\section*{Silane depletion and loss rate from the composition of a plasma}

\subsection*{Problem}

A stirred plasma reactor is fed with undiluted silane. The net reaction is
\begin{equation}
\mathrm{SiH_4 \rightarrow Si(film) + 2\,H_2}.
\end{equation}
The silane mole fraction $x$ in the plasma is read at three feed rates $F$ (molecules per second). The readings were made for this exercise and rounded as data are.

\begin{center}
\begin{tabular}{ccc}
run $i$ & $F_i$ (s$^{-1}$) & $x_i$ \\ \hline
1 & 4 × 10¹⁸ & 0.042 \\
2 & 5 × 10¹⁸ & 0.053 \\
3 & 6 × 10¹⁸ & 0.062
\end{tabular}
\end{center}

Each $x_i$ has an independent standard error $\sigma_x=$ 0.001. In all runs the pressure is $P=$ 200 Pa, the plasma volume $V=$ 1000 cm$^3$ and the gas temperature $T=$ 500 K. The temperature has a standard error $\sigma_T=$ 25 K, common to the runs; $F_i$, $P$ and $V$ are taken as free of error.

Infer (a) the depletion $D$ in run 2, meaning the fraction of the fed silane molecules that is consumed, and (b) the first-order loss frequency $k$ of silane. Carry the errors through.

\subsection*{Model}

Premises:
\begin{itemize}
\item Steady state; the exhaust has the composition of the plasma.
\item The balance counts SiH$_4$ and H$_2$ as the gas species.
\item The gas is ideal, so the plasma holds $N=PV/(k_{\mathrm B}T)$ molecules.
\item Silane is consumed at the net rate $kNx$, with the same $k$ in all runs.
\end{itemize}

\textbf{Composition.} Let the feed have silane fraction $c$, the rest hydrogen. Per fed molecule, $c(1-D)$ silane and $(1-c)+2cD$ hydrogen molecules leave. Their sum is $1+cD$: each consumed silane molecule adds one gas molecule net. Hence
\begin{equation}
x=\frac{c(1-D)}{1+cD},\qquad D=\frac{c-x}{c(1+x)}.
\end{equation}
For undiluted silane, $c=1$:
\begin{equation}
x=\frac{1-D}{1+D},\qquad D=\frac{1-x}{1+x}.
\end{equation}

\textbf{Kinetics.} Consumption equals loss, $FD=kNx$. Inserting $D(x)$ gives
\begin{equation}
\frac{kN}{F}=g(x),\qquad g(x)=\frac{1-x}{x(1+x)}.
\end{equation}
One reading thus fixes $D$ without $k$, $N$ or $F$. The loss frequency needs all three of $x$, $F$ and $N$.

\subsection*{(a) Depletion from one reading}

Run 2 gives $D_2=$ 0.8993. Differentiating $D(x)$ at fixed $c$,
\begin{equation}
\frac{\partial D}{\partial x}=-\frac{1+c}{c(1+x)^2}
\quad\Rightarrow\quad
\sigma_D=\frac{2\sigma_x}{(1+x)^2}\quad(c=1).
\end{equation}
Numerically $\sigma_D=$ 0.0018. The surviving fraction $1-D_2$ has the same absolute error, so its relative error is larger by the factor $D_2/(1-D_2)=$ 8.9.

\textbf{Trap.} At fixed total pressure, the relative drop of the silane partial pressure from feed to plasma is
\begin{equation}
1-\frac{x}{c}=D(1+x).
\end{equation}
Taking this drop for $D$ overestimates the depletion by $Dx$. In run 2 that is 0.048, or 26 standard errors.

\subsection*{(b) Loss frequency from all readings}

Refer every run to the feed rate of run 2:
\begin{equation}
G=\frac{kN}{F_2},\qquad G_i=\frac{F_i}{F_2}\,g(x_i).
\end{equation}
In the model the three $G_i$ estimate one number. The data give 17.5, 17.0 and 17.1.

The error of $\ln G_i$ follows from
\begin{equation}
\frac{d\ln g}{dx}=-A(x),\qquad A(x)=\frac1x+\frac{2}{1-x^2},
\end{equation}
so $s_i=A(x_i)\,\sigma_x$, with values 0.026, 0.021 and 0.018. Minimising $\sum_i(\ln G_i-\ln G)^2/s_i^2$ over $\ln G$ gives the weighted mean
\begin{equation}
\ln G=\frac{\sum_i w_i\ln G_i}{\sum_i w_i},\qquad w_i=\frac{1}{s_i^2},\qquad
\sigma_{\ln G}=\Big(\sum_i w_i\Big)^{-1/2}.
\end{equation}
The last formula propagates the independent errors linearly with the weights held fixed.

Result: $G=$ 17.1, $\sigma_{\ln G}=$ 0.012. The minimum of the sum is $\chi^2=$ 0.95. This lies below 2, its expected value for three readings and one fitted parameter with Gaussian errors in $\ln G_i$. The scatter gives no reason to reject a common $k$.

\textbf{Check of the linearisation.} At given $g=GF_2/F$ the model predicts $gx^2+(g+1)x-1=0$, with positive root
\begin{equation}
x=\frac{-(g+1)+\sqrt{(g+1)^2+4g}}{2g}.
\end{equation}
Least squares directly on the $x_i$ gives $G=$ 17.1. The shift is smaller than the standard error.

Can a single loss frequency account for the silane fractions at all three feed rates? The plot shows the readings $x_i$ and the positive root at $g=GF_2/F$ against $F$, with the weighted mean $G=$ 17.1 and the pressure, volume and temperature held fixed. The model curve rises with the feed rate, and the three readings lie close to it.

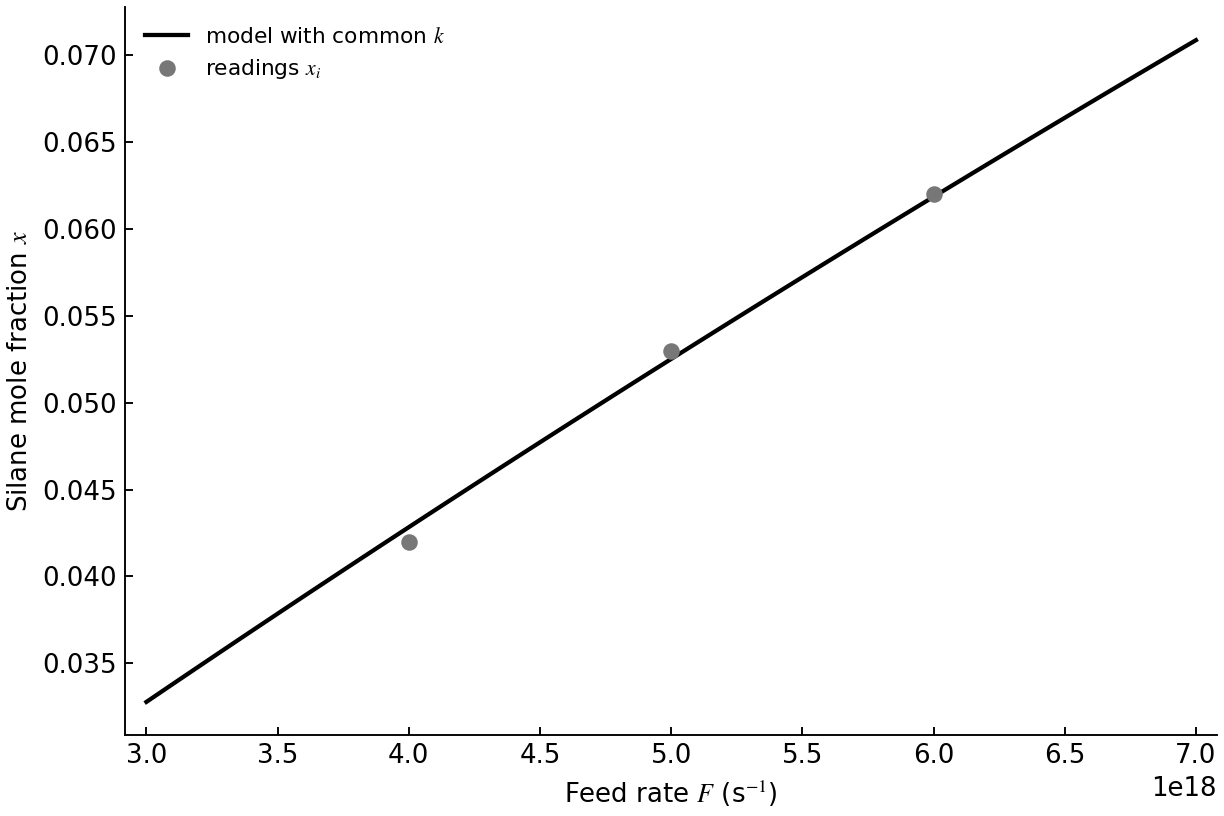

\textbf{Conversion to $k$.} From the definition of $G$,
\begin{equation}
k=\frac{GF_2k_{\mathrm B}T}{PV},\qquad
\left(\frac{\sigma_k}{k}\right)^2=\sigma_{\ln G}^2+\left(\frac{\sigma_T}{T}\right)^2.
\end{equation}
Hence $k=$ 2.96 s$^{-1}$ with $\sigma_k=$ 0.15 s$^{-1}$. The temperature term is the larger one. It is common to the runs, so averaging over them leaves it unchanged.

\subsection*{Depletion from the joint fit}

The fitted $G$ predicts $x$ in run 2 through the positive root at $g=G$. Since $|dx|=|d\ln G|/A(x)$,
\begin{equation}
\sigma_D^{\mathrm{fit}}=\frac{2}{(1+x)^2}\,\frac{\sigma_{\ln G}}{A(x)}.
\end{equation}
This gives $D=$ 0.9002 with standard error 0.0010, smaller than that of the single reading. The gain rests on the premise of a common $k$. The temperature error drops out because $G$ is found without $N$.

\textbf{Residence time.} The outflow is $F(1+D)$, so the gas residence time is $\tau=N/[F(1+D)]$ and the balance becomes
\begin{equation}
k\tau=\frac{D}{1-D}.
\end{equation}
For run 2, $\tau=$ 3.05 s and $k\tau=$ 9.0. Using $N/F$ for $\tau$ would make the inferred $k$ too small by the factor $1+D$.

\subsection*{A common zero error}

Suppose every reading contains the same small offset $b$. To first order, with fixed weights,
\begin{equation}
\delta\ln G=-b\,\frac{\sum_i w_iA(x_i)}{\sum_i w_i}.
\end{equation}
All terms have one sign, so nothing cancels. For $b=\sigma_x$ the magnitude is 0.021, larger than $\sigma_{\ln G}$. A positive offset makes both $k$ and $D$ too small.

\subsection*{Consequence for the gas mixture}

The hydrogen-to-silane ratio in the plasma is
\begin{equation}
\frac{1-x}{x}=\frac{2D}{1-D}\qquad(c=1).
\end{equation}
The joint fit gives 18 for run 2: hydrogen-rich gas from a feed without hydrogen.

Let microcrystalline growth require $x\le x_{\mathrm m}$, with an assumed model threshold $x_{\mathrm m}=$ 0.06. Undiluted silane then meets the condition when
\begin{equation}
D\ge\frac{1-x_{\mathrm m}}{1+x_{\mathrm m}},
\end{equation}
that is, from $D=$ 0.887 upward. The fitted depletion of run 2 exceeds this bound by more than three of its standard errors. Within the model, run 2 therefore supplies the required gas without hydrogen dilution.